Dear colleague,

For Si(100) held in $\mathrm{H_2}$ at a fixed temperature, one diagram answers your question of which surface is stable: clean, monohydride or dihydride. Each phase $i$ gives a straight line,

$$\gamma_i(\delta\mu)=\gamma_{i0}-\Gamma_i\,\delta\mu ,$$

and the stable surface follows the lowest line, $\gamma(\delta\mu)=\min_i\gamma_i(\delta\mu)$. Three statements follow.

- The envelope $\gamma$ is concave.
- The hydrogen excess $\Gamma$ of the stable phase never falls as $\delta\mu$ rises.
- The lines of phases $i$ and $j$ with $\Gamma_i\neq\Gamma_j$ meet at

$$\delta\mu_{ij}=\frac{\gamma_{j0}-\gamma_{i0}}{\Gamma_j-\Gamma_i}.$$

This meeting point is a phase boundary if no third line lies below it. I derive all this twice, first by minimising a free energy and then by counting states.

## Conventions and a model

Take a silicon slab whose two faces are in the same phase, with total exposed area $A$. It holds $N_{\mathrm{Si}}$ silicon and $N_{\mathrm H}$ hydrogen atoms. The hydrogen sits at the surface, so $\Gamma=N_{\mathrm H}/A$, and each phase has a fixed $\Gamma_i$. The silicon chemical potential $\mu_{\mathrm{Si}}$ is the free energy per atom of bulk silicon. I drop the pressure–volume term of the slab.

Let $\varepsilon$ be the energy of one $\mathrm{H_2}$ molecule at rest in its ground state. I measure the chemical potential of a hydrogen atom from half of it:

$$\delta\mu=\mu_{\mathrm H}-\tfrac12\varepsilon .$$

Let $F_i$ be the Helmholtz free energy of the slab in phase $i$. Neglecting changes in surface vibrations means here that $F_i-N_{\mathrm{Si}}\mu_{\mathrm{Si}}$ is replaced by a temperature-independent energy $U_i$. I then define

$$\gamma_{i0}=\frac{U_i-\tfrac12 N_{\mathrm H}\varepsilon}{A}.$$

For numbers I use a model of Si(100) with an assumed cubic lattice parameter $b$ of 0.54 nm. A square of area $b^2$ on the (100) face holds two surface atoms, so each has the area $a=b^2/2$, here 0.146 nm². The clean, monohydride and dihydride phases carry $n=0,1,2$ hydrogen atoms per surface atom, so $\Gamma_n=n/a$. The energies $e_n=a\gamma_{n0}$ in the table are assumed, and all results computed from them belong to the model.

| Phase | $n$ | $e_n$ (eV, assumed) | $\Gamma_n$ (nm⁻²) | $\gamma_{n0}$ (J/m²) |
|---|---|---|---|---|
| clean | 0 | 1.3 | 0 | 1.43 |
| monohydride | 1 | 0.3 | 6.86 | 0.330 |
| dihydride | 2 | 0.2 | 13.7 | 0.220 |

## First derivation: minimising the grand potential

**The lines.** The slab exchanges hydrogen with the gas and silicon with the bulk crystal. At fixed temperature, area and chemical potentials, equilibrium minimises the grand potential

$$\Omega_i=F_i-N_{\mathrm{Si}}\mu_{\mathrm{Si}}-N_{\mathrm H}\mu_{\mathrm H}.$$

Insert $U_i$ and $\mu_{\mathrm H}=\tfrac12\varepsilon+\delta\mu$, then divide by $A$:

$$\frac{\Omega_i}{A}=\frac{U_i-\tfrac12N_{\mathrm H}\varepsilon}{A}-\frac{N_{\mathrm H}}{A}\,\delta\mu=\gamma_{i0}-\Gamma_i\,\delta\mu .$$

This is the line of phase $i$. Its slope is minus the hydrogen excess.

**The lowest line wins.** Suppose the surface splits into domains with area fractions $f_i\ge0$, $\sum_i f_i=1$, and that the domain boundaries have no negative free energy. Then the surface energy is at least $\sum_i f_i\gamma_i$. This average is no smaller than the lowest $\gamma_i$, so the minimum is $\gamma=\min_i\gamma_i$.

**Concavity.** Choose two values $x$ and $y$ of $\delta\mu$ and a number $0\le\lambda\le1$, and set $z=\lambda x+(1-\lambda)y$. A straight line obeys

$$\gamma_i(z)=\lambda\gamma_i(x)+(1-\lambda)\gamma_i(y)\ \ge\ \lambda\gamma(x)+(1-\lambda)\gamma(y),$$

because no line lies below the envelope. The right side does not depend on $i$. Taking the lowest line on the left gives

$$\gamma(z)\ge\lambda\gamma(x)+(1-\lambda)\gamma(y),$$

which is the definition of a concave function.

**The excess never falls.** Let $x<y$, let phase $i$ be stable at $x$, and let phase $j$ be stable at $y$. Stability at the two points means

$$\gamma_{i0}-\Gamma_i x\le\gamma_{j0}-\Gamma_j x,\qquad
\gamma_{j0}-\Gamma_j y\le\gamma_{i0}-\Gamma_i y .$$

Add the two inequalities. The constants cancel, and what remains is

$$0\le(\Gamma_j-\Gamma_i)(y-x).$$

Since $y-x>0$, it follows that $\Gamma_j\ge\Gamma_i$.

**The meeting point.** Setting $\gamma_{i0}-\Gamma_i\delta\mu=\gamma_{j0}-\Gamma_j\delta\mu$ gives $(\Gamma_j-\Gamma_i)\delta\mu=\gamma_{j0}-\gamma_{i0}$. Division by $\Gamma_j-\Gamma_i$ gives the stated $\delta\mu_{ij}$.

**The three surfaces.** With $\Gamma_n=n/a$, the area cancels from the meeting points:

$$\delta\mu_{01}=e_1-e_0,\qquad \delta\mu_{12}=e_2-e_1,\qquad \delta\mu_{02}=\tfrac12(e_2-e_0).$$

In the model these are −1 eV, −0.100 eV and −0.550 eV. The third is the mean of the first two. At $\delta\mu_{02}$ the monohydride line differs from the two crossing lines, per surface atom, by

$$e_1-\delta\mu_{02}-e_0=e_1-\tfrac12(e_0+e_2).$$

The monohydride therefore has its own interval of stability if $2e_1<e_0+e_2$. Here the difference is −0.450 eV, so the clean–dihydride crossing lies above the envelope and is no phase boundary. The model surface is clean below $\delta\mu_{01}$, monohydride between $\delta\mu_{01}$ and $\delta\mu_{12}$, and dihydride above $\delta\mu_{12}$.

The monohydride line passes below the point where the clean and dihydride lines cross. The figure shows the three lines $\gamma_n(\delta\mu)$ for the energies $e_n$ in the table and $b$ = 0.54 nm, with the two phase boundaries marked. Following the lowest line from left to right, you see its downward slope steepen at each boundary, as the hydrogen excess rises.

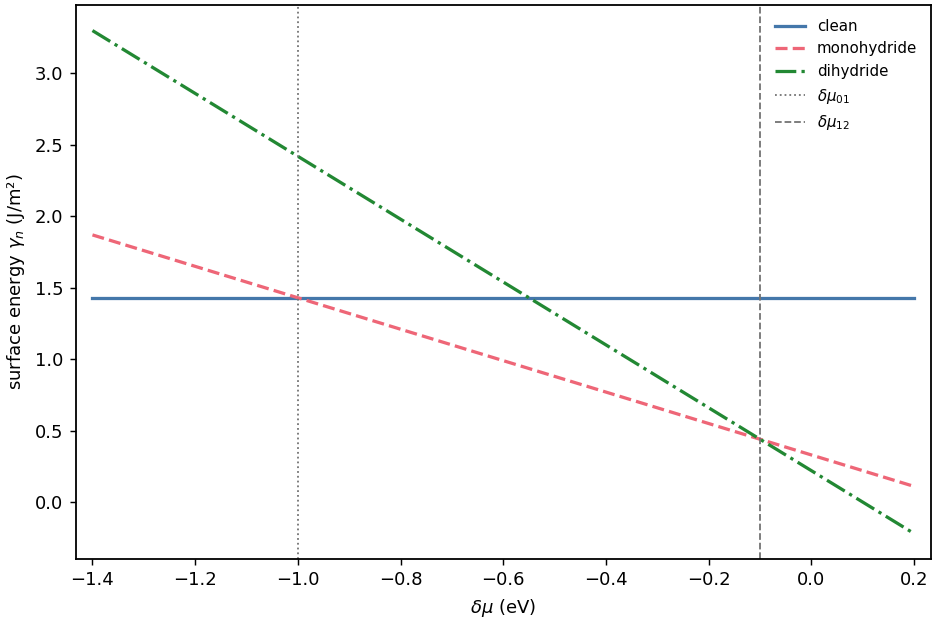

## Second derivation: counting states

This route starts from probabilities and does not use the minimum principle. Let the slab have a finite area $A$, and let each of its microstates belong to one of $m$ phases.

**The weights.** Take the gas and the bulk crystal together as a reservoir at temperature $T$. When the slab is in a microstate $s$ with energy $E_s$, the reservoir lacks that energy and the slab's atoms. To first order its entropy is

$$S_{\mathrm{res}}=\text{const}-\frac{E_s}{T}+\frac{\mu_{\mathrm{Si}}N_{\mathrm{Si}}+\mu_{\mathrm H}N_{\mathrm H}}{T}.$$

All joint microstates are equally probable, so the probability of $s$ is proportional to the number of reservoir states, $\exp(S_{\mathrm{res}}/k_B)$. Summing over the microstates of phase $i$ uses $\sum_{s\in i}e^{-E_s/k_BT}=e^{-F_i/k_BT}$. With the definitions of $U_i$, $\gamma_{i0}$ and $\delta\mu$, the weight of the phase is

$$w_i=\exp\!\left[-\frac{A(\gamma_{i0}-\Gamma_i\,\delta\mu)}{k_BT}\right].$$

The line of phase $i$ appears as $-(k_BT/A)\ln w_i$.

**Slope and curvature.** Let $Z=\sum_iw_i$ and define the surface energy of the finite slab as $\gamma_A=-(k_BT/A)\ln Z$. Angle brackets denote averages with the probabilities $w_i/Z$. Since $\partial w_i/\partial\delta\mu=(A\Gamma_i/k_BT)\,w_i$,

$$\frac{d\gamma_A}{d\delta\mu}=-\langle\Gamma\rangle,\qquad
\frac{d\langle\Gamma\rangle}{d\delta\mu}=\frac{A}{k_BT}\left(\langle\Gamma^2\rangle-\langle\Gamma\rangle^2\right)\ge0 .$$

A variance is never negative. The mean excess therefore never falls as $\delta\mu$ rises, and $\gamma_A$ is concave, for every area $A$.

**The large surface.** The largest weight is $e^{-A\gamma/k_BT}$ with $\gamma=\min_i\gamma_i$. The sum $Z$ is at least this weight and at most $m$ times it. Taking logarithms gives

$$\gamma-\frac{k_BT\ln m}{A}\le\gamma_A\le\gamma .$$

As $A\to\infty$, $\gamma_A$ tends to the lower envelope. The concavity inequality holds for each $A$, so it holds for the limit. Away from the meeting points, the weight of any higher line relative to the lowest one is $\exp[-A(\gamma_j-\gamma_i)/k_BT]$, which tends to zero. Hence $\langle\Gamma\rangle$ tends to the excess of the lowest phase, and this limit inherits the property that it never falls.

**The meeting point.** Phases $i$ and $j$ are equally probable when $w_i=w_j$. The exponents are then equal, which gives

$$\delta\mu_{ij}=\frac{\gamma_{j0}-\gamma_{i0}}{\Gamma_j-\Gamma_i}$$

for every $A$. If both phases have the lowest line there, the large surface changes phase at this point.

**The width of the step.** Counting states also yields the width of the change on a finite slab. Let $M=A/a$ be the number of surface atoms. For the clean and monohydride phases alone, the monohydride probability is

$$P_1=\frac{1}{1+\exp[-M(\delta\mu-\delta\mu_{01})/k_BT]} .$$

It equals $9/10$ when the exponential is $1/9$, and $1/10$ when the exponential is $9$. The interval between these two points is $(4\ln3)\,k_BT/M$. For $M$ = 100 and $T$ = 700 K it is 2.65 meV, and it shrinks as $1/M$.

## From $\delta\mu$ to your gauge and thermometer

Treat $\mathrm{H_2}$ as an ideal gas of classical rigid rotors in their vibrational ground state, with molecular mass $m_2$ = 2.016 amu and an assumed rotational temperature $\Theta$ of 85 K. I leave out the nuclear-spin factor of two per hydrogen atom on both the gas and the surface side. The partition function of one molecule in volume $V$, with energies counted from $\varepsilon$, is

$$q=V\left(\frac{2\pi m_2k_BT}{h^2}\right)^{3/2}\frac{T}{2\Theta},$$

where the 2 in the last denominator is the symmetry number. For $N$ molecules, Stirling's formula gives $\mu_{\mathrm{H_2}}=\varepsilon-k_BT\ln(q/N)$. Exchange of molecules with the surface requires $2\mu_{\mathrm H}=\mu_{\mathrm{H_2}}$. With $V/N=k_BT/p$,

$$\delta\mu=\frac{k_BT}{2}\ln\frac{p}{P_0(T)},\qquad
P_0(T)=k_BT\left(\frac{2\pi m_2k_BT}{h^2}\right)^{3/2}\frac{T}{2\Theta}.$$

At 700 K and 100 Pa this gives $\delta\mu$ = −0.667 eV, which lies between $\delta\mu_{01}$ and $\delta\mu_{12}$. The model surface is then the monohydride. At the same temperature the boundary to the clean surface lies at

$$p_{01}=P_0(T)\,e^{2\delta\mu_{01}/k_BT},$$

which is 0.00158 Pa.

You can also cross this boundary by heating at constant pressure. Because $P_0\propto T^{7/2}$,

$$\left(\frac{\partial\delta\mu}{\partial T}\right)_p=\frac{k_B}{2}\left[\ln\frac{p}{P_0(T)}-\frac72\right],$$

which is negative whenever $\delta\mu$ is negative. Heating from the monohydride state above therefore lowers $\delta\mu$ and, since the $\gamma_{i0}$ do not depend on temperature, cannot raise the equilibrium excess. At 100 Pa the model surface changes from monohydride to clean at 995 K.

## What each route assumes

**Both routes** assume equilibrium with the gas and with bulk silicon, no hydrogen inside the crystal, no pressure–volume term of the slab, and a fixed hydrogen excess in each phase. The fixed excess makes the lines straight. At one temperature, a constant vibrational free energy of each phase could be absorbed into $\gamma_{i0}$ without bending its line. The neglect of vibrational changes is what lets the same $\gamma_{i0}$ serve at several temperatures.

**The first route** assumes that equilibrium minimises the grand potential and that domain boundaries have no negative free energy. Its remaining steps are inequalities between straight lines. It needs no statistics of microstates and gives no width for the step.

**The second route** assumes equally probable joint microstates, a reservoir large enough for the first-order entropy expansion, and a finite number of phases, each covering the whole slab. It obtains the selection of the lowest line from the limit $A\to\infty$. Before that limit, it gives a smooth step whose width falls as the inverse of the number of surface atoms.